# Vibrational averaging and distance definitions in gas electron diffraction

A gas electron diffraction pattern is an average over the bond lengths of vibrating, rotating molecules. The distance that sets its oscillation therefore differs both from the mean bond length and from the position of the potential minimum. This page works out the differences for two atoms joined by one Morse mode. We solve the lowest level in closed form, add temperature and rotation, and evaluate the result for a model of hot NaCl monomer vapour.

## What the pattern averages

We assume that an electron scatters once, elastically, from independent spherical atoms that do not move during the event. The molecules are randomly oriented and scatter independently of each other. For electron wavelength $\lambda$ and full scattering angle $\theta$, the scattering variable is $s=(4\pi/\lambda)\sin(\theta/2)$.

For two atoms a distance $r$ apart, the average of the interference factor over orientations is

$$\frac12\int_{-1}^{1}e^{isrt}\,dt=\frac{\sin sr}{sr},$$

where $t$ is the cosine of the angle between the bond and the scattering vector. Let $P(r)\,dr$ be the probability of finding the distance in $dr$, with the volume element included in $P$. The molecular intensity $M(s)$ is the interference term divided by the sum of the atomic intensities. With atomic scattering amplitudes $f_1(s)$ and $f_2(s)$,

$$sM(s)=\frac{2\,\mathrm{Re}(f_1f_2^*)}{|f_1|^2+|f_2|^2}\,S(s),\qquad S(s)=\int P(r)\,\frac{\sin sr}{r}\,dr. \tag{1}$$

The prefactor does not contain $r$, so the rest of the page deals with $S(s)$.

## Three distances and two amplitudes

Angle brackets denote averages over $P$.

| Symbol | Definition |
|---|---|
| $r_e$ | position of the potential minimum |
| $r_g$ | mean distance, $\langle r\rangle$ |
| $r_a$ | harmonic mean distance, $1/\langle 1/r\rangle$ |
| $l$ | root-mean-square amplitude of the mode in the harmonic approximation |
| $l_m$ | standard deviation of the weighted distribution $w(r)=r_aP(r)/r$ |

The factor $1/r$ in (1) is the reason for introducing $w$. It is normalised by the definition of $r_a$, and its first two moments are

$$\int r\,w\,dr=r_a,\qquad \int r^2w\,dr=r_ar_g .$$

Its variance is therefore $l_m^2=r_a(r_g-r_a)$, or

$$r_a=r_g-\frac{l_m^2}{r_a}. \tag{2}$$

This identity holds for any distribution on $r>0$ for which these averages exist. It shows that $r_a\le r_g$.

The cumulants $C_n$ of $w$ are defined by

$$\ln\int w(r)\,e^{isr}\,dr=\sum_{n\ge1}C_n\frac{(is)^n}{n!},$$

so that $C_1=r_a$ and $C_2=l_m^2$. By (1), $S(s)$ is the imaginary part of $\int w\,e^{isr}dr$ divided by $r_a$. Even cumulants enter the envelope and odd cumulants enter the phase. Ending the series after $C_3$ gives

$$S(s)\simeq\frac{1}{r_a}\,e^{-l_m^2s^2/2}\,\sin\!\big[s\,(r_a-\kappa s^2)\big],\qquad \kappa=\frac{C_3}{6}. \tag{3}$$

## The general statement

Take a bond with reduced mass $\mu$, displacement $x=r-r_e$ and Morse potential

$$V(x)=D\,(1-e^{-ax})^2=\tfrac12k_e\,(x^2-a\,x^3+\dots),\qquad k_e=2Da^2=\mu\omega^2 .$$

We treat $al$ and $l/r_e$ as small quantities of the same order $\varepsilon$. "First order" means that lengths are measured in units of $l$, the product $sl$ is held fixed, and terms of order $\varepsilon^2$ are dropped. To first order, (3) holds with

$$
\begin{aligned}
l_m^2&=l^2=l_0^2\coth u, & l_0^2&=\frac{\hbar}{2\mu\omega},\quad u=\frac{\hbar\omega}{2k_BT},\\
r_g&=r_e+\tfrac32\,a\,l^2+\delta_{\rm rot}, & \delta_{\rm rot}&=\frac{2k_BT}{k_er_e},\\
r_a&=r_g-\frac{l^2}{r_e}, & \kappa&=\frac{a\,l^4}{6}\,\big(3-2\tanh^2u\big).
\end{aligned}\tag{4}
$$

The rotational stretch $\delta_{\rm rot}$ is that of a classical rotor, and it is zero for a molecule that does not rotate. At low temperature $\tanh u\to1$ and $\kappa\to al^4/6$. The sections below derive (4) and compare it with two distributions that need no expansion in $\varepsilon$.

## The model molecule

The vapour is taken to consist of monomers in a single electronic state, in thermal equilibrium at 1100 K. The atomic masses are 23 amu and 35 amu. For the bond we assume three round parameters:

- an equilibrium distance $r_e$ of 2.4 Å,
- a harmonic wavenumber $\omega/2\pi c$ of 360 cm⁻¹,
- a Morse constant $a$ of 1.0 Å⁻¹.

All numerical results below belong to this model. Its derived constants are:

| Quantity | Value |
|---|---|
| reduced mass $\mu$ | 13.9 amu |
| force constant $k_e$ | 106 N/m |
| well depth $D$ | 3.31 eV |
| zero-point amplitude $l_0$ | 0.0581 Å |
| vibrational temperature $\hbar\omega/k_B$ | 518 K |
| rotational temperature $\hbar^2/2\mu r_e^2k_B$ | 0.303 K |

In the closed-form solutions $x$ runs over the whole real line. Numerical averages are taken over the assumed window $r_e/2\le r\le2r_e$. The window keeps $1/r$ finite and defines what counts as a bound molecule.

## One level in closed form

The smallest version of the model keeps a single state, the vibrational ground state without rotation. Define

$$N=\frac{1}{a^2l_0^2},\qquad z=N\,e^{-ax},\qquad b=N-1 .$$

For our parameters $N$ is 296.4. Since $\hbar^2/2\mu=\hbar\omega/(Na^2)$ and $D=N\hbar\omega/4$, the Hamiltonian is

$$\frac{H}{\hbar\omega}=-\frac{1}{Na^2}\frac{d^2}{dx^2}+\frac{(z-N)^2}{4N}.$$

Try $\Psi=z^{b/2}e^{-z/2}$. With $dz/dx=-az$ we find $\Psi'/\Psi=a(z-b)/2$, and a second derivative gives

$$\frac{\Psi''}{\Psi}=\frac{a^2}{4}(z-b)^2-\frac{a^2z}{2}=\frac{a^2}{4}\Big[(z-N)^2-(2N-1)\Big].$$

The term $(z-N)^2$ cancels the potential, so $\Psi$ is an eigenfunction with energy $\hbar\omega\,[\tfrac12-1/(4N)]$. It has no node and is normalisable for $N>1$, so it is the ground state. Its normalised probability is

$$P_0(x)\,dx=\frac{z^{\,b-1}e^{-z}}{\Gamma(b)}\,|dz| .$$

Because $e^{isx}=(N/z)^{is/a}$, the Fourier transform of $P_0$ is Euler's integral for the gamma function:

$$\langle e^{isx}\rangle=N^{is/a}\,\frac{\Gamma(b-is/a)}{\Gamma(b)}. \tag{5}$$

Write $K_n$ for the cumulants of $x$ under the unweighted distribution, so that $K_1=r_g-r_e$. Expanding the logarithm of (5) in powers of $is$ gives all of them in terms of the digamma function $\psi$ and its derivatives:

$$K_1=\frac{\ln N-\psi(b)}{a},\qquad K_n=\frac{(-1)^n\,\psi^{(n-1)}(b)}{a^n}\quad(n\ge2). \tag{6}$$

To compare with (4), insert the large-argument series $\psi(b)=\ln b-1/(2b)-1/(12b^2)+\dots$ with $b=N-1$:

$$
\begin{aligned}
K_1&=\tfrac32\,a\,l_0^2\,\Big(1+\frac{13}{18N}+\dots\Big), &
K_2&=l_0^2\,\Big(1+\frac{3}{2N}+\dots\Big),\\
K_3&=a\,l_0^4\,\Big(1+\frac{3}{N}+\dots\Big), &
K_4&=2a^2l_0^6\,(1+\dots).
\end{aligned}\tag{7}
$$

The leading terms are the shift $\tfrac32al^2$, the variance $l^2$ and the value $6\kappa=al^4$ that (4) gives at zero temperature. The relative corrections are of order $1/N=(al_0)^2$. The ratio $K_4/l_0^4=2/N+\dots$ is also of second order, which is why the fourth cumulant is absent from the first-order signal.

| Cumulant | Closed form (6) | Leading term of (7) | Ratio |
|---|---|---|---|
| $K_1$ (Å) | 0.005073 | 0.005061 | 1.0024 |
| $K_2$ (Å²) | 0.003391 | 0.003374 | 1.0051 |
| $K_3$ (Å³) | 1.150 × 10⁻⁵ | 1.138 × 10⁻⁵ | 1.0102 |

To include the weight $1/r$, we integrate $P_0$ numerically over the window, which holds a probability of 1.000000. This gives $r_a$ = 2.40366 Å, against 2.40366 Å from (4) with $l=l_0$ and $\delta_{\rm rot}=0$. The dimensionless signal $r_eS(s)$ compares as follows.

| $s$ (Å⁻¹) | Integral (1) with $P_0$ | Formulas (3) and (4) |
|---|---|---|
| 5 | -0.4989 | -0.4990 |
| 10 | -0.7504 | -0.7510 |
| 15 | -0.6800 | -0.6809 |
| 20 | -0.4079 | -0.4088 |

The largest difference among these four points is 9.9 × 10⁻⁴.

## The same mode at finite temperature

In the harmonic approximation the ground level has population $1-e^{-2u}$. At 1100 K this is 0.38, so the hot vapour requires the excited levels too. For $k_BT\ll D$ we expand about the minimum, and to first order in $a$ the sum over all levels has a closed form.

### Removing the cubic term

Scale the momentum $p$ to a length, $y=p/\mu\omega$, so that $[x,y]=2il_0^2$. To first order the Hamiltonian is

$$H=H_0-\tfrac12k_e\,a\,x^3,\qquad H_0=\tfrac12k_e\,(x^2+y^2).$$

Introduce the anti-Hermitian operator

$$G=-\frac{ia}{2l_0^2}\Big(\tfrac12\,xyx+\tfrac13\,y^3\Big).$$

Its commutators with $x$ and $y$ are

$$[x,G]=a\big(\tfrac12x^2+y^2\big),\qquad [y,G]=-\tfrac12a\,(xy+yx).$$

Using $xy^2+y^2x=2yxy$, the mixed terms in $[H_0,G]$ cancel and leave $[H_0,G]=\tfrac12k_eax^3$. The unitary transformation generated by $G$ therefore removes the cubic term:

$$e^{-G}He^{G}=H_0+O(a^2),\qquad e^{-G}x\,e^{G}=x+aQ+O(a^2),\qquad Q=\tfrac12x^2+y^2 .$$

The distribution of $x$ in the anharmonic oscillator is thus, to first order, the distribution of $x+aQ$ in a harmonic oscillator at the same temperature.

### Reading off the cumulants

Thermal averages of a harmonic oscillator, written $\langle\dots\rangle_0$, obey Wick's theorem: the average of a product of $x$ and $y$ factors is the sum over all pairings, with the operator order kept in each pair. The mean occupation $\bar n=1/(e^{2u}-1)$ satisfies $2\bar n+1=\coth u$, so the pair averages are

$$\langle x^2\rangle_0=\langle y^2\rangle_0=l_0^2\coth u=l^2,\qquad \langle xy\rangle_0=-\langle yx\rangle_0=il_0^2 .$$

A cumulant collects the connected pairings, meaning those that link all its factors. At first order at most one factor is $aQ$ and the others are $x$.

**Mean.** Here the factor $aQ$ stands alone, and $K_1=a\langle Q\rangle_0=\tfrac32al^2$.

**Variance.** The first-order term contains three operators and averages to zero, so $K_2=l^2$.

**Third cumulant.** We need the connected part of $a\langle Qxx+xQx+xxQ\rangle_0$. The term $\tfrac12x^2$ of $Q$ contributes $l^4$ in each of the three orderings. The term $y^2$ contributes $2\langle yx\rangle_0^2=-2l_0^4$ in the first, $2\langle xy\rangle_0\langle yx\rangle_0=2l_0^4$ in the second and $2\langle xy\rangle_0^2=-2l_0^4$ in the third. The sum is

$$K_3=a\,\big(3l^4-2l_0^4\big)=a\,l^4\,\big(3-2\tanh^2u\big). \tag{8}$$

**Higher cumulants.** The quadratic operator $Q$ can link to no more than two other factors, so $K_n$ vanishes at first order for $n\ge4$.

The cumulant series therefore ends after three terms at this order, as (3) requires. At zero temperature $l=l_0$, and the three cumulants reduce to the leading terms of the one-level solution (7).

### Rotation

A state with rotational quantum number $J$ adds the centrifugal potential

$$\frac{\hbar^2J(J+1)}{2\mu r^2}=E_J\Big(1-\frac{2x}{r_e}+\dots\Big),\qquad E_J=\frac{\hbar^2J(J+1)}{2\mu r_e^2}.$$

The linear term is a constant outward force, which displaces the oscillator by $2E_J/(k_er_e)$. Far above the rotational temperature, $E_J$ is exponentially distributed with mean $k_BT$. The mean displacement is then $\delta_{\rm rot}=2k_BT/(k_er_e)$, as stated in (4).

The spread of this displacement over $J$ adds $\delta_{\rm rot}^2$ to the variance. Since $\coth u\ge1/u$, we have $k_BT/k_e\le l^2$ and hence $\delta_{\rm rot}/l\le2l/r_e$. The added variance is thus of second order. The same holds for the relative change of force constant, which is of order $a\delta_{\rm rot}$ or $\delta_{\rm rot}/r_e$. At first order, rotation shifts the distribution without changing its shape.

### The weight $1/r$

To first order, $1/r$ is proportional to $e^{-(r-r_g)/r_g}$. Multiplying $P$ by this exponential replaces $is$ by $is-1/r_g$ in the cumulant series. This gives

$$C_1=r_g-\frac{K_2}{r_g},\qquad C_n=K_n-\frac{K_{n+1}}{r_g}\quad(n\ge2).$$

The relative change of the variance is of order $al^2/r_g$, which is second order, and $K_4$ has no first-order part. Hence $l_m=l$ and $\kappa=K_3/6$. Replacing $r_g$ by $r_e$ in the denominator is another second-order change, so $r_a=r_g-l^2/r_e$, in agreement with (2). This completes the derivation of (3) and (4).

## Numbers for the hot vapour

At 1100 K the expansion parameters are $al$ = 0.121 and $l/r_e$ = 0.0503, and $k_BT/D$ is 0.0287. The table evaluates (4) at this temperature, at a comparison temperature of 300 K, and for the ground state without rotation.

| Quantity | Ground state | 300 K | 1100 K |
|---|---|---|---|
| $l$ (Å) | 0.0581 | 0.0695 | 0.1208 |
| $\tfrac32al^2$ (Å) | 0.0051 | 0.0073 | 0.0219 |
| $\delta_{\rm rot}$ (Å) | 0 | 0.0033 | 0.0119 |
| $l^2/r_e$ (Å) | 0.0014 | 0.0020 | 0.0061 |
| $r_g$ (Å) | 2.4051 | 2.4105 | 2.4338 |
| $r_a$ (Å) | 2.4037 | 2.4085 | 2.4278 |
| $\kappa$ (Å³) | 1.90 × 10⁻⁶ | 7.89 × 10⁻⁶ | 1.03 × 10⁻⁴ |
| $6\kappa/al^4$ | 1 | 2.03 | 2.89 |

The potential is the same in all three columns, yet $r_g$ and $r_a$ both grow with temperature. In the hot vapour $r_a$ exceeds $r_e$ by 0.0278 Å. The anharmonic shift outweighs the $1/r$ correction whenever $ar_e>2/3$. Our model has $ar_e$ = 2.4, so the order is $r_e<r_a<r_g$.

How far do $r_g$ and $r_a$ move from the potential minimum as the vapour is heated? The plot shows both offsets and the three terms of (4) that make them up, with $r_e$ = 2.4 Å, $a$ = 1.0 Å⁻¹ and the wavenumber of 360 cm⁻¹ held fixed. At low temperature $r_g-r_e$ and $r_a-r_e$ approach the zero-point values 0.0051 Å and 0.0037 Å, while above the vibrational temperature of 518 K both grow almost linearly and the gap $l^2/r_e$ between them widens.

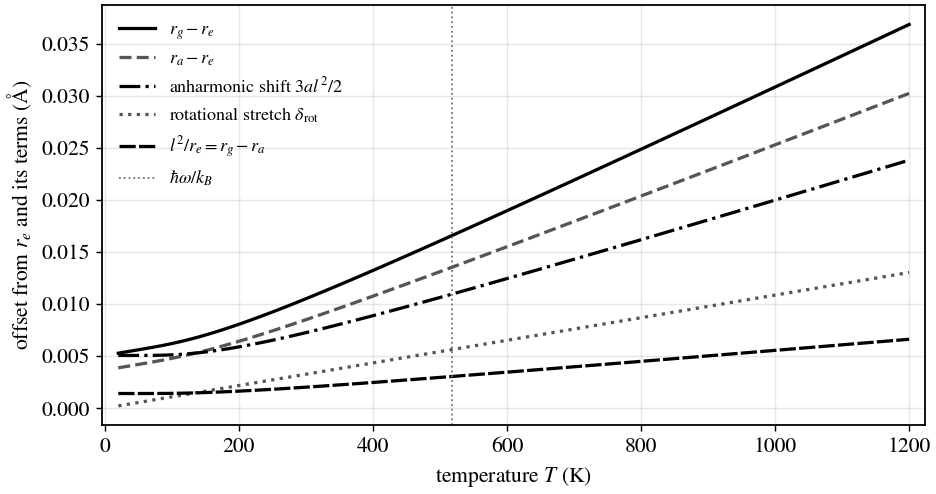

The last row rises from 1 at low temperature towards 3 at high temperature, where $\kappa\to al^4/2$. It can be written as $1+2/\cosh^2u$. It stays within one tenth of its low-temperature value for $\cosh^2u\ge20$, which in this model means temperatures below 119 K.

According to (3), the phase at a given $s$ is that of an apparent distance $r_a-\kappa s^2$. Consider the hot vapour at $s$ = 15 Å⁻¹, where the envelope $e^{-l^2s^2/2}$ is 0.19. Using the low-temperature form $al^4/6$ there, with the hot value of $l$, would change the phase by 0.23 rad. That corresponds to an error of 0.015 Å in the apparent distance.

## Comparison with the full Morse potential in the classical limit

For $u\to0$ the distribution is again known without expanding in $\varepsilon$. It is the Boltzmann distribution of the bond vector in three dimensions,

$$P_{\rm cl}(r)\propto r^2\,e^{-V(r-r_e)/k_BT}. \tag{9}$$

In the same limit (4) has $l^2\to\sigma^2=k_BT/k_e$ and $\kappa\to a\sigma^4/2$. Rotation enters (9) through the factor $r^2\approx r_e^2\,e^{2x/r_e}$. This factor shifts a Gaussian of variance $\sigma^2$ by $2\sigma^2/r_e$, which is $\delta_{\rm rot}$ obtained by a second route.

At 1100 K the ratio of the quantum to the classical harmonic variance is $l^2/\sigma^2=u\coth u$ = 1.018. We now use classical statistics on both sides, so that the differences measure the terms dropped in $\varepsilon$. The last column repeats the classical calculation at one hundredth of the temperature, which reduces $\varepsilon^2$ by the same factor.

| Quantity | Integral over (9) | Classical limit of (4) | Ratio | Ratio at $T/100$ |
|---|---|---|---|---|
| $r_g-r_e$ (Å) | 0.0355 | 0.0334 | 1.063 | 1.0006 |
| $r_a-r_e$ (Å) | 0.0290 | 0.0275 | 1.056 | 1.0005 |
| $l_m^2$ (Å²) | 0.0159 | 0.0143 | 1.108 | 1.0009 |
| $\kappa$ (Å³) | 1.33 × 10⁻⁴ | 1.03 × 10⁻⁴ | 1.299 | 1.0023 |

In the hot model the first-order formulas underestimate all four quantities, and $\kappa$ has the largest relative deviation. At the reduced temperature all four ratios lie within one percent of unity. For the signal $r_eS(s)$ at 1100 K we obtain:

| $s$ (Å⁻¹) | Integral (1) with $P_{\rm cl}$ | Formula (3), classical limit of (4) |
|---|---|---|
| 5 | -0.3441 | -0.3535 |
| 10 | -0.3793 | -0.3958 |
| 15 | -0.1915 | -0.1968 |
| 20 | -0.0378 | -0.0320 |

The largest difference among these points is 0.016, compared with 9.9 × 10⁻⁴ for the ground state.

## From $r_a$ back to $r_e$

The distance that appears in the signal (3) is $r_a$. Solving (4) for the potential minimum gives, to first order,

$$r_e=r_a+\frac{l^2}{r_a}-\frac32\,a\,l^2-\frac{2k_BT}{k_er_a}. \tag{10}$$

The first correction converts $r_a$ to $r_g$, the second removes the anharmonic shift, and the third removes the rotational stretch.

As a check, take $r_a$ = 2.4290 Å from the integral over (9) and set $l^2=\sigma^2$. Equation (10) returns 2.4016 Å, against the assumed 2.4 Å. The offset from $r_e$ falls from 0.029 Å to 0.0016 Å, less than a tenth of its uncorrected size.

Equations (4) and (10) rest on the scattering premises of (1) and on a diatomic Morse bond with $al\ll1$ and $l/r_e\ll1$. They also require vibration and rotation to share one temperature, which lies far above the rotational temperature and far below $D/k_B$.